Correlated number and mobility fluctuations in a fully depleted SOI transistor

An electron caught in the gate oxide does two things to the channel beneath it: it changes the number of mobile electrons, and it changes how strongly they are scattered. Both effects come from the same event, so their amplitudes add before the power is formed. This tutorial derives the resulting drain-current noise for an n-channel fully depleted SOI transistor with a biased back gate.

1. Premises and conventions

q is the positive elementary charge, k is Boltzmann's constant and T is the temperature. Capacitances are per unit area. The front gate oxide has C_ox, the silicon film C_si and the buried oxide C_box. The channel runs from the source at x = 0 to the drain at x = L and has width W. The front and back gate voltages V_G and V_B are taken relative to the source and counted from their flat-band values. Noise spectra are one-sided: their integral over positive frequencies f is the variance.

(a) The film is undoped. Its electrons form a thin sheet at the front interface, with N electrons per unit area. The rest of the film and the back interface carry no charge.

(b) Charge balance holds separately at each x, and lateral fields do not enter it. Trapped charge in a slice of the channel acts as if spread evenly over that slice.

(c) The electrons obey Boltzmann statistics: N = N_1 exp[q(ψ − V)/kT]. Here ψ is the front interface potential, V is the quasi-Fermi potential with V = 0 at the source and V = V_D at the drain, and N_1 is a constant.

(d) The drain current is I_D = W q μ N dV/dx, which contains both drift and diffusion. The fluctuations are slow enough for I_D to be the same at every x at each instant. The terminal voltages are held fixed.

(e) The noise comes from independent traps in the front oxide, all of one type. Their charge acts as if located at the front interface. Their mean charge is independent of bias and position and is included in the flat-band voltage.

(f) The mobility follows Matthiessen's rule, 1/μ = 1/μ_n + α N_c, where N_c is the areal density of charged traps. μ_n and the scattering coefficient α do not depend on N, so the mean mobility is constant along the channel.

(g) Fluctuations are small and are treated to first order.

2. Charge balance with a back gate

Let ψ_b be the potential at the back interface. There is no charge there, so the displacement on its two sides is equal:

C_box (V_B − ψ_b) = C_si (ψ_b − ψ).

This gives ψ_b = (C_si ψ + C_box V_B)/(C_si + C_box). The charge per area that the film field draws from the front interface is then

C_si (ψ − ψ_b) = C_b (ψ − V_B), with C_b = C_si C_box/(C_si + C_box).

Let δn_t be the areal density of trapped electrons in excess of its mean. Gauss's law at the front interface reads

C_ox (V_G − ψ) + C_b (V_B − ψ) = q (N + δn_t).   (1)

Define the body factor n = 1 + C_b/C_ox, so that C_ox + C_b = n C_ox. The back bias V_B enters (1) as an added constant. It shifts N but leaves n unchanged.

3. How a trapped electron changes the electron number

Hold V_G, V_B and V fixed and let δn_t appear. From (1),

−n C_ox δψ = q (δN + δn_t).

Premise (c) gives δN = N q δψ/kT, hence δψ = kT δN/(qN). Substitution gives

−[n C_ox kT/(q² N)] δN = δN + δn_t.

With the characteristic density

N* = kT n C_ox/q²,   (2)

the solution is

δN = −[N/(N + N*)] δn_t, or δN/N = −δn_t/(N + N*).   (3)

For N much larger than N*, each trapped electron removes nearly one channel electron. For N much smaller than N*, the gates supply most of the compensating charge.

4. How a trapped electron changes the mobility

An acceptor-like trap is neutral when empty and charged when filled, so δN_c = +δn_t. A donor-like trap is charged when empty and neutral when filled, so δN_c = −δn_t. Differentiating Matthiessen's rule gives −δμ/μ² = α δN_c, and therefore

δμ/μ = ∓ α μ δn_t,   (4)

where the upper sign belongs to acceptor-like traps, here and below.

The conductance of a slice is proportional to μN. Its relative change ε is the sum of (3) and (4):

ε = δN/N + δμ/μ = −[1/(N + N*) ± αμ] δn_t.   (5)

The two parts share one random variable δn_t. This is the correlation in the model.

5. From a slice to the drain terminal

With the fluctuation present, the current equation becomes

I_D + δI = W q μ N(V) [1 + ε(x)] dV/dx,

where N(V) and μ are the unperturbed quantities. Divide by 1 + ε, use 1/(1 + ε) = 1 − ε to first order, and integrate along the channel:

(I_D + δI) [L − ∫ε dx] = W q μ ∫N(V) dV.

The integral on the right runs from 0 to V_D and does not depend on the fluctuation, so the right side equals I_D L. To first order,

δI/I_D = (1/L) ∫ε(x) dx.   (6)

Each slice thus contributes in proportion to its length and its relative conductance change.

6. Spectrum of the trapped charge

Consider one trap. Let it capture at rate c when empty and emit at rate e when filled. Its mean occupancy is p = c/(c + e), and a deviation from the mean decays with the time constant τ = 1/(c + e). The occupancy is either 0 or 1, so its variance is p − p² = p(1 − p), and its covariance at time lag t is p(1 − p) exp(−|t|/τ). By the Wiener–Khinchin theorem, with ω = 2πf,

S_trap = 4p(1 − p) ∫ exp(−t/τ) cos(ωt) dt = 4p(1 − p) τ/(1 + ω²τ²),

where t runs from 0 to infinity.

Now let the traps have a uniform density N_t per unit volume and unit energy, and take three further premises. The occupancy p(E) is the Fermi function. The uniform density covers the whole energy range in which p changes from 1 to 0. The time constant depends on the depth z in the oxide alone, as τ = τ_min exp(z/λ), up to a largest value τ_max.

For the energy integral, the Fermi function obeys p(1 − p) = −kT dp/dE, so ∫p(1 − p) dE = kT.

For the depth integral, dz = λ dτ/τ, so

∫ 4τ/(1 + ω²τ²) dz = 4λ ∫ dτ/(1 + ω²τ²) = (4λ/ω) [arctan(ωτ_max) − arctan(ωτ_min)].

For ωτ_min ≪ 1 ≪ ωτ_max the bracket tends to π/2, and the integral becomes 2πλ/ω = λ/f.

A slice of length dx has area W dx. The spectra of its independent traps add, which gives a factor W dx. Conversion from a number to an areal density divides the spectrum by (W dx)². Hence

S_nt = kT λ N_t/(f W dx).   (7)

7. Local noise and its sum along the channel

Equations (5) and (7) give the relative current noise of a slice whose own end voltages are held fixed:

S_I/I² (slice) = [kT λ N_t/(f W dx)] [1/(N + N*) ± αμ]².   (8)

By (6), a slice enters the terminal current with weight dx/L. Different slices contain different traps, so their spectra add with weights (dx/L)². One factor dx cancels against (8):

S_Id = I_D² [kT λ N_t/(f W L²)] ∫ [1/(N + N*) ± αμ]² dx,   (9)

with x from 0 to L.

8. Changing the variable from position to density

Along the channel the gate voltages are fixed and the mean of δn_t is zero. Equation (1) then gives dψ = −q dN/(n C_ox). Premise (c) gives dV = dψ − (kT/q) dN/N. Since kT/q = q N*/(n C_ox) by (2),

dV = −[q/(n C_ox)] [(N + N*)/N] dN.

Insert this in dx = W q μ N dV/I_D:

dx = −[W q² μ/(n C_ox I_D)] (N + N*) dN.   (10)

Let N_0 and N_L be the densities at source and drain, and write u_0 = N_0 + N* and u_L = N_L + N*. Integrating (10) over the whole channel gives the current:

I_D = [W q² μ/(2 n C_ox L)] (u_0² − u_L²).   (11)

Now use (10) in (9). With u = N + N*, the integrand becomes

u (1/u ± αμ)² = 1/u ± 2αμ + α²μ² u,

and integration from u_L to u_0 gives the complete result:

S_Id = [q² kT λ N_t μ I_D/(n C_ox L² f)] × { ln(u_0/u_L) ± 2αμ (u_0 − u_L) + ½ α²μ² (u_0² − u_L²) }.   (12)

The first term is the number-fluctuation noise:

S_Id (number) = [q² kT λ N_t μ I_D/(n C_ox L² f)] ln[(N_0 + N*)/(N_L + N*)].   (13)

The second term is the correlation and the third is pure mobility noise. With (11), the third term divided by I_D² equals kT λ N_t α²μ²/(f W L), which does not depend on any bias.

9. Ohmic region and the input-referred form

As V_D tends to zero, N becomes uniform and (9) reduces to

S_Id/I_D² = [kT λ N_t/(f W L)] [1/(N + N*) ± αμ]².   (14)

To refer this noise to the front gate, find the transconductance g_m = ∂I_D/∂V_G at fixed V_B and V_D. Differentiate (1) at fixed V, with dψ = kT dN/(qN):

C_ox dV_G = q dN + n C_ox kT dN/(qN) = q dN (N + N*)/N.

At small V_D the current is proportional to N, so

g_m/I_D = (1/N) dN/dV_G = C_ox/[q (N + N*)].   (15)

Thus 1/(N + N*) = q g_m/(C_ox I_D). Put this into (14) and divide the current noise by g_m²:

S_Vg = S_Id/g_m² = S_Vfb [1 ± α_sc μ C_ox I_D/g_m]²,   (16)

S_Vfb = q² kT λ N_t/(W L C_ox² f), α_sc = α/q.

The factor 1/q in α_sc arises because C_ox I_D/g_m is a charge per area, whereas α multiplies a number per area. S_Vfb contains neither V_B nor n. In the ohmic region the back bias therefore changes S_Vg through I_D/g_m alone.

10. Densities at given gate voltages

With δn_t = 0, equation (1) gives ψ = [V_G + (n − 1)V_B]/n − (kT/q) N/N*. Premise (c) gives V = ψ − (kT/q) ln(N/N_1). Together,

N/N* + ln(N/N*) = q (V_P − V)/kT,   (17)

V_P = [V_G + (n − 1)V_B]/n − (kT/q) ln(N*/N_1).

Taking the exponential of (17) shows that N/N* is the principal Lambert function of exp[q(V_P − V)/kT]. Setting V = 0 gives N_0, and setting V = V_D gives N_L.

11. Numerical illustration: one transistor at two back biases

The model transistor has W = 1000 nm and L = 1000 nm. Its front oxide, film and buried oxide are 5 nm, 10 nm and 25 nm thick. The temperature is 300 K, V_G = 1.5 V, V_D = 0.3 V and f = 100 Hz. The back bias V_B is either −1 V or −3 V.

The following parameters are assumed:
- relative permittivity 4 for both oxides and 12 for the film
- N_1 = 10⁴ cm⁻²
- μ = 200 cm²/(V s)
- α = 10⁻¹⁵ V s, with acceptor-like traps
- N_t = 10¹⁷ cm⁻³ eV⁻¹ and λ = 0.1 nm
- τ_min = 10⁻⁵ s and τ_max = 10 s

Each capacitance is permittivity divided by thickness. This gives C_ox = 0.708 µF/cm², n = 1.18 and N* = 1.34 × 10¹¹ cm⁻².

Two premises can be checked. At the chosen frequency the arctangent bracket of section 6 is 0.9959 of its limit π/2. At the source, the Boltzmann factor exp[−q(ψ − ψ_b)/kT] gives the electron density at the back interface relative to the front. It is 0.0011 at V_B = −1 V and 1.3 × 10⁻⁷ at V_B = −3 V, so the electrons do gather at the front.

Equations (17), (11), (13) and (12) then give, with the two back biases in the order −1 V; −3 V:

- N_0 in cm⁻²: 3.22 × 10¹²; 1.74 × 10¹²
- N_L in cm⁻²: 1.74 × 10¹²; 3.83 × 10¹¹
- I_D in A: 2.38 × 10⁻⁵; 1.00 × 10⁻⁵
- number term of S_Id in A²/Hz: 2.20 × 10⁻²¹; 2.05 × 10⁻²¹
- complete S_Id in A²/Hz: 5.03 × 10⁻²¹; 3.02 × 10⁻²¹
- S_Id/I_D² in 1/Hz: 8.88 × 10⁻¹²; 3.02 × 10⁻¹¹

For the same gate voltages but V_D near zero, the density is N_0 along the whole channel. Equation (16) then gives S_Vfb = 1.32 × 10⁻¹² V²/Hz at both back biases, and S_Vg = 3.69 × 10⁻¹² V²/Hz and 2.50 × 10⁻¹² V²/Hz respectively.

In this model the more negative back bias lowers the electron density and the current. The absolute noise S_Id falls, but the current falls faster in proportion, so the relative noise S_Id/I_D² rises. The input-referred noise S_Vg in the ohmic region falls, because I_D/g_m = q(N_0 + N*)/C_ox is smaller.

The front gate voltage V_G is varied in the figure, which shows S_Id/I_D² from (12) and its three terms for the same transistor at V_B = −1 V, V_D = 0.3 V and f = 100 Hz. At low V_G the number term is level and makes up nearly all of the noise. With rising V_G it falls below first the correlation term and then the mobility term, which stays constant.

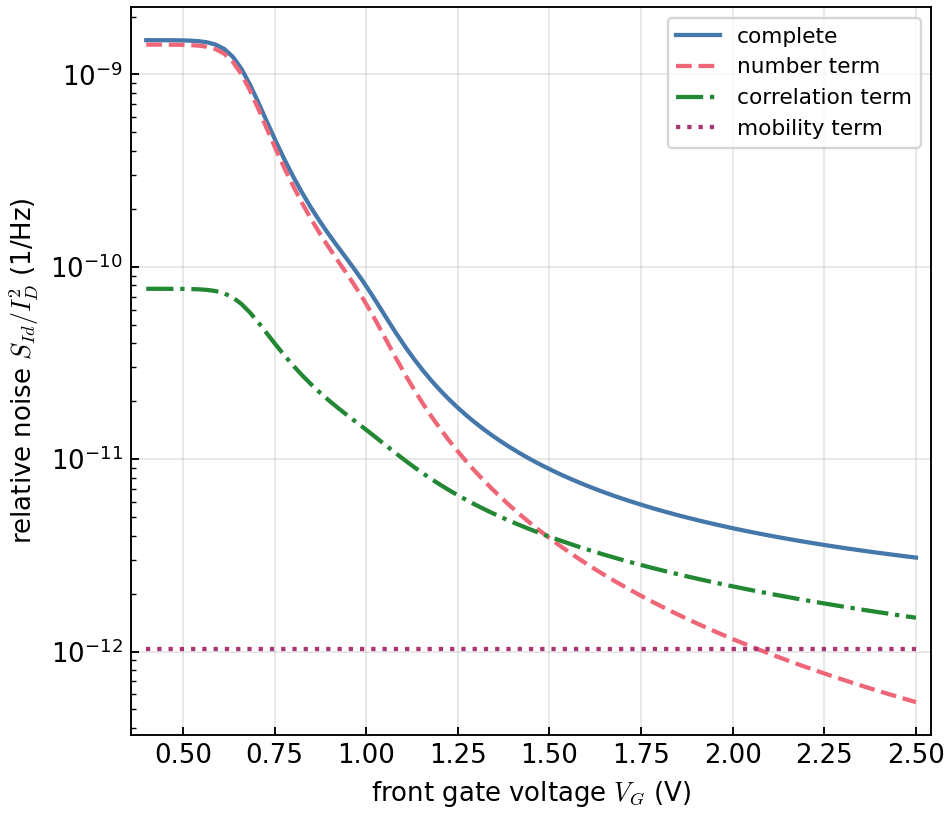

